Dear colleague,

You asked whether self-heating alone can make the voltage across your phase-change layer reach a maximum and then fall back. For one-dimensional flow between equally cold electrodes, under the premises below, it cannot: the voltage rises towards a ceiling. A tempting calculation says otherwise, so I set it out first, with its error, and then mend it.

**The model**

The setting is 50 nm of amorphous Ge$_2$Sb$_2$Te$_5$ between tungsten electrodes. I represent it by a model layer of thickness $L$, with these premises:

- Current and heat flow along $x$, from $x=-L/2$ to $x=L/2$, in a steady state.
- Both electrode faces are held at $T_0$. I write $\theta=T-T_0$, so $\theta(\pm L/2)=0$, and call the peak rise $\Delta$.
- The thermal conductivity $\kappa$ is constant. The electrical conductivity depends on temperature alone, $\sigma=\sigma_0e^{a\theta}$ with $a>0$.
- $V>0$ is the voltage between the two faces of the layer, without contact drops. Joule heat is the sole heat source.

For numbers I take an assumed $\kappa$ = 0.2 W/(m K), an assumed $\sigma_0$ = 5 S/m and an assumed $a$ = 0.02 K$^{-1}$. The resulting voltages, currents and temperatures belong to the model, not to Ge$_2$Sb$_2$Te$_5$ itself.

One voltage scale will serve both calculations:

$$V_s=\sqrt{\frac{8\kappa}{a\sigma_0}}.$$

Here it is 4 V.

**The wrong attempt**

*This derivation is wrong, and so is its answer.*

The layer is flat and the electrodes are parallel, so set the field to

$$E=\frac VL .$$

The Joule heat per volume is then $\sigma E^2$, and the heat equation reads

$$\kappa\frac{d^2\theta}{dx^2}+\sigma_0e^{a\theta}\frac{V^2}{L^2}=0 .$$

With $z=2x/L$ and $y=a\theta$ it becomes

$$\frac{d^2y}{dz^2}+\delta e^y=0,\qquad \delta=\frac{a\sigma_0V^2}{4\kappa}=\frac{2V^2}{V_s^2}.$$

The solution that vanishes at $z=\pm1$ is

$$y=2\ln\frac{\cosh\beta}{\cosh\beta z},\qquad \delta=\frac{2\beta^2}{\cosh^2\beta},$$

where $\beta>0$ labels the peak rise through $a\Delta=2\ln\cosh\beta$. Equating the two expressions for $\delta$ gives

$$V=V_s\frac{\beta}{\cosh\beta}.$$

Its derivative with respect to $\beta$ has the sign of $1-\beta\tanh\beta$. Since $\beta\tanh\beta$ grows steadily from zero, the derivative changes sign once, at $\beta_c\tanh\beta_c=1$, or $\beta_c$ = 1.200. The voltage therefore has a maximum

$$V_w=V_s\frac{\beta_c}{\cosh\beta_c},$$

which is 2.65 V for the model layer, at a peak rise of 59.3 K. The attempt concludes that beyond this voltage no steady state exists, so that the layer must switch thermally there. *That conclusion is wrong.*

**The symptom**

Ask the attempt for its current density. It gives

$$j(x)=\sigma(x)E=\sigma_0e^{a\theta(x)}\frac VL ,$$

which changes with $x$. At the supposed maximum it is 2.65 × 10⁴ A/cm$^2$ at the electrodes and 8.69 × 10⁴ A/cm$^2$ at the midplane. The ratio is $\cosh^2\beta_c$ = 3.28.

In a steady state, charge conservation in one dimension requires $dj/dx=0$. The same current must cross every plane, so the calculated state is impossible.

A check at low power would have missed this. As $\beta\to0$, the wrong formula gives $V^2\to V_s^2a\Delta$, which is also the leading term of the correct result below.

**The faulty line**

It is $E=V/L$. Parallel electrodes fix the integral of the field,

$$\int_{-L/2}^{L/2}E\,dx=V,$$

but not its value at each $x$. What is uniform is $j$, so the field must be

$$E(x)=\frac{j}{\sigma(x)} .$$

The hot middle conducts better and takes less field; the cooler ends take more. The Joule heat per volume is $jE=j^2/\sigma$, which is greatest at the electrodes. The wrong attempt placed its greatest value at the midplane.

**The mended derivation**

The heat equation is now

$$\kappa\frac{d^2\theta}{dx^2}+\frac{j^2}{\sigma}=0 .$$

Use voltage as the coordinate. Let $u$ increase in the direction of the current, with $du/dx=E=j/\sigma$, and choose its zero so that the electrodes sit at $u=\pm V/2$. Then $d/dx=(j/\sigma)\,d/du$, and the heat equation becomes

$$\frac{j}{\sigma}\frac{d}{du}\left(\frac{\kappa j}{\sigma}\frac{d\theta}{du}\right)=-\frac{j^2}{\sigma}.$$

Because $j$ is constant, it cancels:

$$\frac{d}{du}\left(\frac{\kappa}{\sigma}\frac{d\theta}{du}\right)=-1 .$$

One integration gives

$$\frac{\kappa}{\sigma}\frac{d\theta}{du}=-u+C .$$

Integrate this from one electrode to the other. The left side gives zero because both ends have $\theta=0$ and $\kappa/\sigma$ depends on $\theta$ alone. The right side gives $CV$, so $C=0$. The temperature peaks at $u=0$.

Integrating from a point at $u$ to that peak, we have

$$\frac{u^2}{2}=\int_\theta^\Delta\frac{\kappa}{\sigma(\theta')}\,d\theta'
=\frac{\kappa}{a\sigma_0}\left(e^{-a\theta}-e^{-a\Delta}\right).$$

At an electrode, $u^2=V^2/4$ and $\theta=0$. Hence

$$\boxed{V^2=\frac{8\kappa}{a\sigma_0}\left(1-e^{-a\Delta}\right)}$$

The thickness has dropped out. As $\Delta$ grows, $V$ increases and approaches $V_s$ from below, whatever the value of $L$.

**The current, and why there is no turnover**

To show that the current–voltage curve does not fold back either, set $V=V_s\sin\psi$ with $0<\psi<\pi/2$. The boxed result gives $e^{-a\Delta}=\cos^2\psi$, and the relation before it gives

$$\sigma(u)=\frac{\sigma_0}{\cos^2\psi+4u^2/V_s^2}.$$

Since $j\,dx=\sigma\,du$, integration across the layer yields

$$jL=\int_{-V/2}^{V/2}\sigma\,du=\sigma_0V_s\frac{\psi}{\cos\psi}.$$

Integrating from the midplane to $x$ instead gives the profile

$$\theta(x)=\frac2a\ln\frac{\cos(2\psi x/L)}{\cos\psi}.$$

Both derivatives

$$\frac{dV}{d\psi}=V_s\cos\psi,\qquad
\frac{dj}{d\psi}=\frac{\sigma_0V_s}{L}\,\frac{\cos\psi+\psi\sin\psi}{\cos^2\psi}$$

are positive, so $dj/dV>0$ throughout. As $\psi\to\pi/2$, the current density grows without bound while the voltage approaches $V_s$. The curve becomes steep, but it does not turn back. At a fixed voltage, $j$ is proportional to $1/L$; the ceiling itself does not move with thickness.

The energy balance closes too. The heat leaving through the two faces is

$$2\kappa\left|\frac{d\theta}{dx}\right|_{x=L/2}
=\frac{8\kappa}{aL}\,\psi\tan\psi=jV ,$$

which is the electrical power per area.

**The size of the error**

First compare the two calculations at the same peak rise. With $a\Delta=2\ln\cosh\beta$, the boxed result becomes $V=V_s\tanh\beta$. Therefore

$$\frac{V_{\rm wrong}}{V_{\rm right}}=\frac{\beta/\cosh\beta}{\tanh\beta}=\frac{\beta}{\sinh\beta}<1 .$$

For the model layer this means:

| Peak rise (K) | Correct voltage (V) | Uniform-field voltage, wrong (V) |
|---:|---:|---:|
| 20 | 2.30 | 2.14 |
| 60 | 3.34 | 2.65 |
| 120 | 3.81 | 2.25 |
| 240 | 3.98 | 1.12 |

The correct column keeps rising. The wrong one rises and then falls, and that fall is the false turnover.

The two voltage curves start out together and then part: the correct one climbs towards the ceiling $V_s$, while the uniform-field one passes through its maximum at a peak rise of 59.3 K and falls. Both are plotted against the peak rise $\Delta$ for the model layer, with $\kappa$ = 0.2 W/(m K), $\sigma_0$ = 5 S/m and $a$ = 0.02 K$^{-1}$ held fixed.

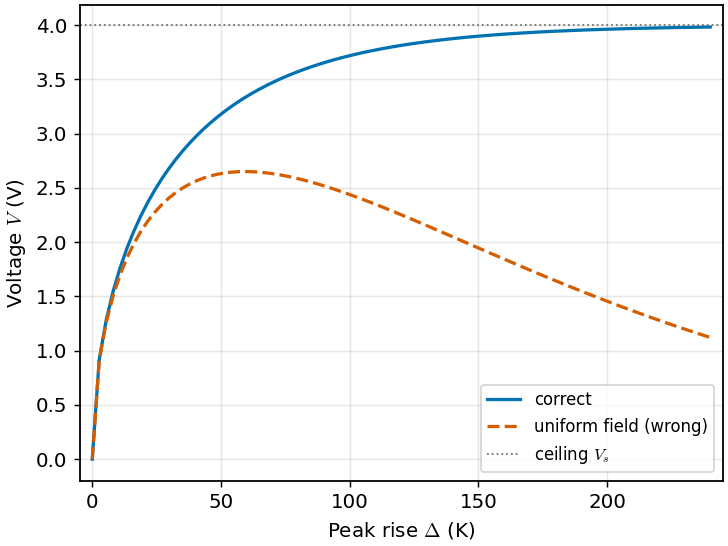

Next compare the limiting voltages. The wrong attempt puts its maximum at 2.65 V, whereas the correct ceiling is 4 V. The wrong limit is low by 33.7 percent. This fraction depends on $\beta_c$ alone, so it is the same for every choice of $\kappa$, $\sigma_0$, $a$ and $L$ within the premises.

Finally, apply 3 V to the model layer. This lies above the false maximum, so the wrong attempt finds no steady state. The correct equations give one, with a peak rise of 41.3 K and a current density of 5.13 × 10⁴ A/cm$^2$. Its field is 0.748 times $V/L$ at the midplane and 1.71 times $V/L$ at the electrodes. The assumption of a uniform field fails by those factors in the very state it declared absent.

For your measurements, the consequence is this: if a steady current–voltage curve does bend back, at least one of the premises listed at the start does not hold for that sample. Self-heating with an exponential $\sigma(T)$, constant $\kappa$ and equal isothermal electrodes cannot produce the bend in one dimension.

With warm regards,

Your theorist